## Grain-size criterion for film rupture by boundary grooving

A polycrystalline film lowers its energy by shortening its grain boundaries, and a groove forms where each boundary meets the free surface. The material removed from the groove is stored in the domed tops of the grains. For a given thickness, wider grains give deeper grooves, and above a critical grain radius the groove reaches the substrate. This section derives that radius from surface energies and conservation of volume.

### Premises and conventions

1. Each grain is represented by a right circular cylinder of radius $R$, standing on a planar, rigid substrate at $z=0$. The radius stays fixed, and the film neither reacts with the substrate nor dissolves in it.
2. The upper surface of the grain is an axisymmetric profile $z(r)$, with $0\le r\le R$ and bounded slope.
3. The free surface has energy $\gamma_s$ per unit area and the grain boundary has energy $\gamma_{gb}$ per unit area. Both are constants, independent of orientation, and $0<\gamma_{gb}<2\gamma_s$.
4. Each grain keeps its volume $\pi R^2h$, where $h$ is the thickness of the initially flat film.
5. Neighbouring grains have the same height at their common boundary. Each boundary is shared by two grains, so half of its energy is assigned to each.
6. The energy consists of the surface, boundary and substrate-interface terms.

The angle $\theta$ is the inclination of the equilibrium surface to the horizontal at the boundary, counted positive when the surface rises from the groove towards the grain centre. Thus $z'(R)=-\tan\theta$, where a prime denotes $d/dr$. Rupture here means that the groove root reaches the substrate, $z(R)=0$.

### Energy and constraint

A ring of the surface between $r$ and $r+dr$ has area $2\pi r\sqrt{1+z'^2}\,dr$. The cylindrical boundary has area $2\pi R\,z(R)$, of which half is counted. The area of the substrate interface is $\pi R^2$ and does not change, so its energy is a constant that can be dropped. The energy per grain is therefore

$$
F[z]=2\pi\gamma_s\int_0^R r\sqrt{1+z'^2}\,dr+\pi R\,\gamma_{gb}\,z(R),
$$

subject to

$$
2\pi\int_0^R r\,z\,dr=\pi R^2h .
$$

The equilibrium profile is first found without imposing $z(R)\ge 0$. The sign of the resulting $z(R)$ then decides whether a continuous film can be in equilibrium.

### Conditions for equilibrium

Let $z\to z+\varepsilon\eta$, where $\eta(r)$ preserves the volume:

$$
\int_0^R r\,\eta\,dr=0 .
$$

The term of first order in $\varepsilon$ is

$$
\delta F=2\pi\gamma_s\int_0^R \frac{r z'}{\sqrt{1+z'^2}}\,\eta'\,dr+\pi R\,\gamma_{gb}\,\eta(R).
$$

Integration by parts gives

$$
\delta F=2\pi R\left[\frac{\gamma_s z'(R)}{\sqrt{1+z'(R)^2}}+\frac{\gamma_{gb}}{2}\right]\eta(R)
-2\pi\gamma_s\int_0^R\left(\frac{r z'}{\sqrt{1+z'^2}}\right)'\eta\,dr .
$$

The contribution from $r=0$ vanishes because $|z'|/\sqrt{1+z'^2}<1$ and the factor $r$ goes to zero.

Consider first the variations with $\eta(R)=0$. The integral must vanish for each such $\eta$ that preserves the volume. This requires the factor multiplying $\eta$ to be proportional to $r$:

$$
-\gamma_s\left(\frac{r z'}{\sqrt{1+z'^2}}\right)'=\lambda r,
$$

where $\lambda$ is a constant. For a variation with $\eta(R)\ne0$, the integral term then equals $2\pi\lambda\int_0^R r\eta\,dr=0$. The square bracket must vanish by itself, so

$$
-\frac{z'(R)}{\sqrt{1+z'(R)^2}}=\frac{\gamma_{gb}}{2\gamma_s}.
$$

Since $z'(R)=-\tan\theta$, the left side is $\sin\theta$. The groove angle therefore obeys

$$
\boxed{\sin\theta=\frac{\gamma_{gb}}{2\gamma_s}},\qquad 0<\theta<\frac{\pi}{2}.
$$

This is the vertical force balance at the groove root: two surface tensions, each with upward component $\gamma_s\sin\theta$, balance the downward pull $\gamma_{gb}$ of the boundary.

### The surface is a spherical cap

Integrating the equation for the interior from $0$ to $r$ gives

$$
-\frac{r z'}{\sqrt{1+z'^2}}=\frac{\lambda r^2}{2\gamma_s}.
$$

No integration constant appears, because the left side vanishes at $r=0$. Division by $r$ and the condition at $r=R$ fix $\lambda=2\gamma_s\sin\theta/R$. With

$$
\rho=\frac{R}{\sin\theta},
$$

the equation becomes

$$
-\frac{z'}{\sqrt{1+z'^2}}=\frac{r}{\rho}.
$$

Squaring and solving for $z'^2$ gives $z'^2=r^2/(\rho^2-r^2)$. The negative root applies, since the surface falls towards the boundary:

$$
z'=-\frac{r}{\sqrt{\rho^2-r^2}} .
$$

Integration from $r$ to $R$, with $\sqrt{\rho^2-R^2}=\rho\cos\theta$, yields

$$
z(r)=z(R)+\sqrt{\rho^2-r^2}-\rho\cos\theta .
$$

This is a cap of a sphere of radius $\rho$. The grain radius $R$ is the radius of the base of the cap, not the radius of the sphere.

The stationary profile is also the unique minimum. Take another profile $z+\eta$ of the same volume, and let $f(\tau)=F[z+\tau\eta]$. The boundary term is linear in $\tau$, so

$$
f''(\tau)=2\pi\gamma_s\int_0^R\frac{r\,\eta'^2}{\left[1+(z'+\tau\eta')^2\right]^{3/2}}\,dr\ge 0 .
$$

Equality requires $\eta'=0$, which makes $\eta$ constant, and conservation of volume then makes that constant zero. For a different profile $f''>0$, and together with $f'(0)=0$ this gives $F[z+\eta]>F[z]$.

### Groove depth from conservation of volume

The mean height of the cap above its rim is

$$
\bar z_{\rm cap}=\frac{2}{R^2}\int_0^R r\left(\sqrt{\rho^2-r^2}-\rho\cos\theta\right)dr .
$$

The first part of the integral is

$$
\int_0^R r\sqrt{\rho^2-r^2}\,dr=\frac{\rho^3-(\rho^2-R^2)^{3/2}}{3}=\frac{\rho^3(1-\cos^3\theta)}{3},
$$

and the second is $\rho\cos\theta\,R^2/2$. Substituting $R=\rho\sin\theta$ gives

$$
\bar z_{\rm cap}=\frac{\rho}{3\sin^2\theta}\left[2-2\cos^3\theta-3\cos\theta\sin^2\theta\right].
$$

With $\sin^2\theta=1-\cos^2\theta$, the bracket becomes $2-3\cos\theta+\cos^3\theta$. Replacing $\rho$ by $R/\sin\theta$ then gives

$$
\bar z_{\rm cap}=R\,g(\theta),\qquad
g(\theta)=\frac{2-3\cos\theta+\cos^3\theta}{3\sin^3\theta}.
$$

The mean height of the whole grain must remain $h$, so $z(R)+Rg(\theta)=h$, or

$$
z(R)=h-R\,g(\theta).
$$

The groove depth measured from the original flat surface is therefore $Rg(\theta)$. At a fixed groove angle it is proportional to the grain radius.

### The rupture criterion

A continuous film with a boundary of positive height can be in equilibrium if $h>Rg(\theta)$. The groove root just touches the substrate when $h=Rg(\theta)$. For larger grains the equilibrium conditions would place the root below the rigid substrate, so no equilibrium profile with $z(R)>0$ exists. The criterion for rupture is

$$
\boxed{\frac{R}{h}>\left(\frac{R}{h}\right)_c=\frac{3\sin^3\theta}{2-3\cos\theta+\cos^3\theta}} .
$$

It remains to show that a flat film can reach this contact while its energy falls. Consider caps of the same volume whose rim inclination $\varphi$ is varied from $0$ towards $\theta$. A cap with base radius $R$ has area $2\pi R^2/(1+\cos\varphi)$, and its rim lies at $h-Rg(\varphi)$. Hence

$$
\frac{F(\varphi)}{\pi R^2\gamma_s}=\frac{2}{1+\cos\varphi}+2\sin\theta\left[\frac{h}{R}-g(\varphi)\right].
$$

To differentiate $g$, let $t=\tan(\varphi/2)$. Then

$$
\sin\varphi=\frac{2t}{1+t^2},\qquad
1-\cos\varphi=\frac{2t^2}{1+t^2},\qquad
2+\cos\varphi=\frac{3+t^2}{1+t^2}.
$$

The numerator of $g$ factorises as $(1-\cos\varphi)^2(2+\cos\varphi)$, and therefore

$$
g(\varphi)=\frac{t(3+t^2)}{6}.
$$

Since $dt/d\varphi=(1+t^2)/2$ and $1+t^2=2/(1+\cos\varphi)$,

$$
\frac{dg}{d\varphi}=\frac{(1+t^2)^2}{4}=\frac{1}{(1+\cos\varphi)^2}.
$$

The energy slope is thus

$$
\frac{d}{d\varphi}\left[\frac{F}{\pi R^2\gamma_s}\right]=\frac{2(\sin\varphi-\sin\theta)}{(1+\cos\varphi)^2},
$$

which is negative for $0\le\varphi<\theta$. Along this path the energy falls and, because $g$ increases, so does the rim. If $R/h$ exceeds the critical ratio, then $g(\theta)>h/R$, and the rim reaches the substrate at an inclination $\varphi_c<\theta$ given by $g(\varphi_c)=h/R$. The rim is the lowest point of each cap, so contact begins there. The path from the flat film to rupture has no energy barrier.

### Half-angle form and small-angle limit

The expression for $g$ turns the critical ratio into

$$
\left(\frac{R}{h}\right)_c=\frac{6}{t(3+t^2)},\qquad t=\tan\frac{\theta}{2}.
$$

The denominator increases with $t$, so the critical ratio decreases as $\theta$, and hence $\gamma_{gb}/\gamma_s$, increases. As $\theta\to\pi/2$, $t\to1$ and the ratio tends to $3/2$, the value for a hemispherical cap.

For small $\theta$, with the angle in radians, $t=\theta/2+\theta^3/24+\dots$. Inserting this series gives

$$
g(\theta)=\frac{\theta}{4}+\frac{\theta^3}{24}+\dots,
\qquad
\left(\frac{R}{h}\right)_c=\frac{4}{\theta}\left(1-\frac{\theta^2}{6}+\dots\right).
$$

The leading term is $4/\theta$. To the same order $\theta=\gamma_{gb}/(2\gamma_s)$, so the critical ratio tends to $8\gamma_s/\gamma_{gb}$.

The approximation $4/\theta$ lies above the full result throughout $0<\theta<\pi/2$. Indeed $\tan(\theta/2)>\theta/2$, so $g(\theta)>t/2>\theta/4$, and the reciprocal of $g$ is smaller than $4/\theta$. The small-angle form therefore overstates the grain radius at which the film remains continuous.

The critical ratio falls as the groove becomes steeper, and the gap between the small-angle form and the full result widens towards large angles. The two are plotted against the groove angle $\theta$, the only parameter on which they depend. Films below the full curve can remain continuous in equilibrium, while those above it rupture.

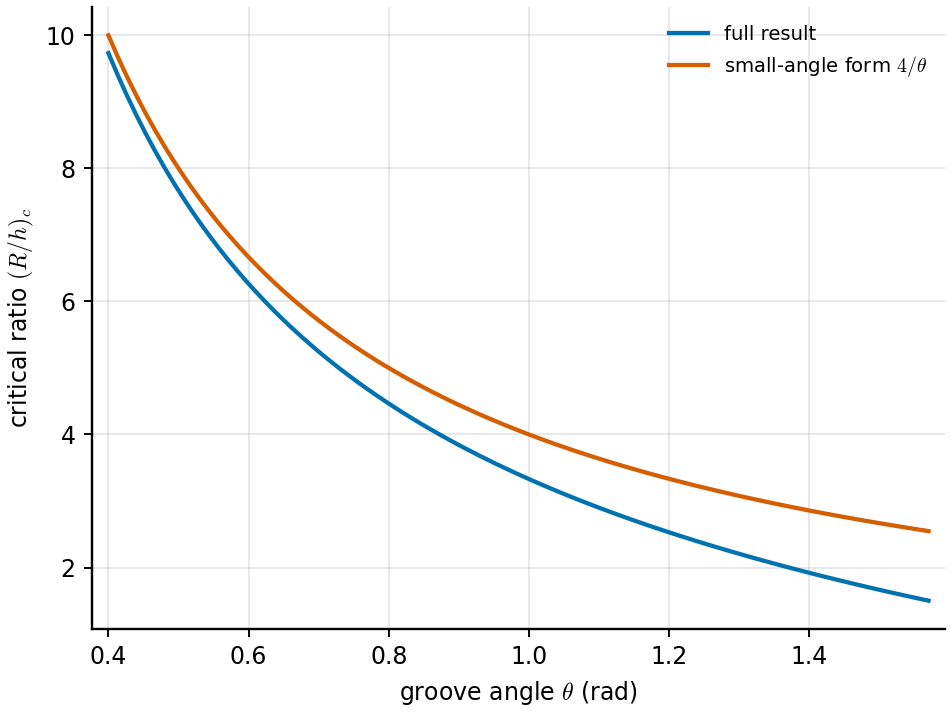

### Illustration: a TiSi$_2$ film on polysilicon at 900 °C

Consider a model TiSi$_2$ film of thickness $h=40$ nm on polysilicon, annealed at 900 °C. The polysilicon is treated as the rigid substrate of the premises. The energies at this temperature are assumed to be $\gamma_s=1.6$ J/m$^2$ and $\gamma_{gb}=0.8$ J/m$^2$. Temperature enters the criterion through these two parameters.

The groove angle follows from

$$
\sin\theta=\frac{\gamma_{gb}}{2\gamma_s}=0.250,\qquad \theta=0.253 \text{ rad}=14.5^\circ .
$$

The critical ratio and the critical grain radius are

$$
\left(\frac{R}{h}\right)_c=15.66,\qquad R_c=626\text{ nm}.
$$

The small-angle form gives $4/\theta=15.83$, which is 1.1 percent higher.

Two grain sizes show the two outcomes:

- **Grain radius 300 nm.** The groove depth is $Rg(\theta)=19.2$ nm. The boundary keeps a height of 20.8 nm, and the model film stays continuous.
- **Grain radius 800 nm.** The equilibrium groove would need a depth of 51.1 nm, which exceeds the film thickness. The root reaches the substrate when the rim inclination is 11.4°, before the equilibrium angle is attained, and the model film ruptures.

With the assumed energies, a film with grains of the larger radius would have to be thicker than 51.1 nm to remain continuous in equilibrium.